## Arsenic fraction of an InAsP well from two tetramer beams

An InAs$_x$P$_{1-x}$ well grows on InP under beams of As$_4$ and P$_4$. Rates are counted per group-III site of the surface, so that one monolayer per second is one indium atom per site per second. The premises are:

- Indium limits growth at the rate $G$, and each indium atom takes up one group-V atom.
- $J_A$ and $J_B$ are the incident fluxes of As$_4$ and P$_4$ **molecules**.
- $F_A$ and $F_B$ are the usable fluxes of As and P **atoms**, those that enter a surface reservoir from which they are either incorporated or desorbed.
- Both reservoirs are in a steady state, and desorption is of first order in each population.

The model run has $G=$ 1.0 s⁻¹, $J_A=$ 0.20 s⁻¹ and $J_B=$ 0.70 s⁻¹. The ratio $r$ of the incorporation-to-desorption coefficients, arsenic over phosphorus, is assumed to be 5.

### A wrong attempt

**This attempt is wrong; its answer must not be used.**

*Line 1.* The mixed group-V incorporation equation, derived below, is

$$\frac{x}{1-x}=r\,\frac{F_A-xG}{F_B-(1-x)G}.$$

*Line 2.* The beams deliver $J_A$ and $J_B$, so $F_A=J_A$ and $F_B=J_B$.

*Line 3.* Clearing the denominators in line 1 gives

$$(1-r)G\,x^2+P\,x-rF_A=0,\qquad P=F_B+rF_A+(r-1)G.$$

The left side equals $-rF_A<0$ at $x=0$ and $F_B>0$ at $x=1$. A polynomial of degree at most two with such a sign change has exactly one root between these points:

$$x=\frac{2rF_A}{P+\sqrt{P^2+4rF_AG(1-r)}}.$$

With the fluxes of line 2 this yields $x=$ 0.205. **Wrong answer.**

### The symptom

The number lies between 0 and 1, but the atom balance behind it fails. The desorbing fluxes are what remains of the supply after incorporation:

$$D_A=F_A-xG,\qquad D_B=F_B-(1-x)G.$$

The attempt gives $D_A=$ −0.00490 s⁻¹ and $D_B=$ −0.0951 s⁻¹. Both are negative, although a desorption rate cannot be.

The sum shows why. Since $D_A+D_B=F_A+F_B-G$, the attempt supplies 0.900 group-V atoms per site per second to a crystal that takes up 1.0. Line 1 conceals this deficit, because two negative desorption rates have a positive quotient.

### The faulty line

Line 2 is at fault. It equates a flux of molecules with a flux of usable atoms, and thereby makes two omissions:

1. Each tetramer carries four atoms.
2. Not all of these atoms enter the reservoir.

For the second point, let tetramers react in pairs: two molecules meet, leave four atoms on the surface and send one tetramer back into the vacuum. Of eight arriving atoms, at most four are then usable. With $\eta$ denoting the usable fraction of the arriving atoms, this mechanism requires $\eta\le 1/2$. Line 2 must read

$$F_A=4\eta_AJ_A,\qquad F_B=4\eta_BJ_B.$$

The model assumes constant fractions $\eta_A=$ 0.5 and $\eta_B=$ 0.3.

### The mended derivation

Let $n_A$ and $n_B$ be the reservoir populations, $k_A$ and $k_B$ the incorporation coefficients, and $d_A$ and $d_B$ the desorption coefficients. A common factor $v$ describes the availability of group-V sites next to fresh indium. In the steady state, supply equals incorporation plus desorption:

$$F_A=vk_An_A+d_An_A,\qquad F_B=vk_Bn_B+d_Bn_B.$$

The incorporated parts are, by the definition of $x$,

$$vk_An_A=xG,\qquad vk_Bn_B=(1-x)G,$$

and the desorbed parts are therefore

$$d_An_A=F_A-xG,\qquad d_Bn_B=F_B-(1-x)G.$$

Dividing incorporation by desorption for each species removes the populations:

$$\frac{xG}{F_A-xG}=v\frac{k_A}{d_A},\qquad \frac{(1-x)G}{F_B-(1-x)G}=v\frac{k_B}{d_B}.$$

The quotient of these two equations removes $v$ and $G$ from the prefactors. With

$$r=\frac{k_A/d_A}{k_B/d_B}$$

it becomes

$$\boxed{\frac{x}{1-x}=r\,\frac{F_A-xG}{F_B-(1-x)G}}$$

The factor $v$ is fixed by the growth rate. Eliminating the populations gives

$$G=\frac{vk_A}{vk_A+d_A}F_A+\frac{vk_B}{vk_B+d_B}F_B.$$

For positive coefficients the right side rises steadily from 0 at $v=0$ towards $F_A+F_B$ as $v\to\infty$. A finite positive $v$ thus exists precisely when $F_A+F_B>G$. This is the condition that the wrong attempt violated.

The mended fluxes are $F_A=$ 0.400 s⁻¹ and $F_B=$ 0.840 s⁻¹. Their sum exceeds $G$, and the root formula of line 3 now gives

$$x=\frac{2rF_A}{P+\sqrt{P^2+4rF_AG(1-r)}},$$

with the value **$x=$ 0.374**. The desorbing fluxes are $D_A=$ 0.0257 s⁻¹ and $D_B=$ 0.214 s⁻¹, both positive.

### The size of the error

The following table compares the slip, a half repair that counts four atoms per molecule but sets $\eta_A=\eta_B=1$, and the full repair.

| Counting | $F_A$ (s⁻¹) | $F_B$ (s⁻¹) | $F_A+F_B-G$ (s⁻¹) | $x$ |
|---|---|---|---|---|
| molecules taken as atoms | 0.20 | 0.70 | −0.100 | 0.205 |
| four atoms, all usable | 0.800 | 2.80 | 2.60 | 0.443 |
| four atoms, limited sticking | 0.400 | 0.840 | 0.240 | 0.374 |

The slip lowers the arsenic fraction by 0.169, which is 45.3 percent of the mended value. In a well of 20 monolayers, grown with both reservoirs steady throughout, the arsenic content is 7.49 monolayers, whereas the wrong attempt predicts 4.10.

The half repair errs in the other direction. Its desorption rates are positive, so it passes the balance test and still gives a wrong composition. A positive excess is therefore necessary but does not prove that the usable fractions are right.

### What remains of the error at large excess

If $F_A$ and $F_B$ are both much larger than $G$, the incorporated parts drop out of the numerator and denominator:

$$\frac{x}{1-x}\to r\,\frac{F_A}{F_B}=r\,\frac{\eta_AJ_A}{\eta_BJ_B}.$$

The four atoms per molecule cancel between two tetramer beams, but the usable fractions do not. In this limit the slip multiplies the ratio $x/(1-x)$ by $\eta_B/\eta_A=$ 0.600. It leaves the composition unchanged if $\eta_A=\eta_B$.

The present run does not meet the condition of large excess. Inserting its mended fluxes into the limiting formula would give $x=$ 0.704 instead of 0.374. Here the absolute usable fluxes matter as well as their ratio, because growth consumes a substantial part of the supply: the fraction $G/(F_A+F_B)$ is 0.806.

The full balance is compared with the large-excess limit in the plot of $x$ against the growth rate $G$, with $F_A=$ 0.400 s⁻¹, $F_B=$ 0.840 s⁻¹ and $r=$ 5 held fixed. The two agree at slow growth, but the full result falls steadily away from the limit as $G$ rises. At the growth rate of the model run, marked by the vertical line, the gap is 0.330 in $x$.

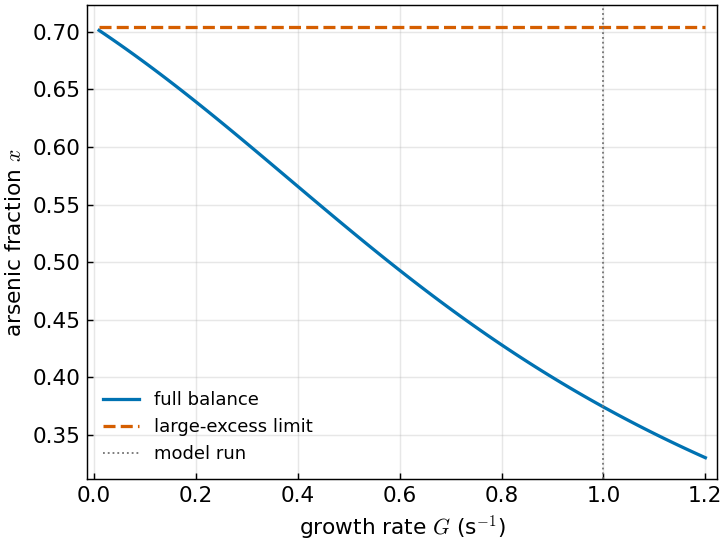

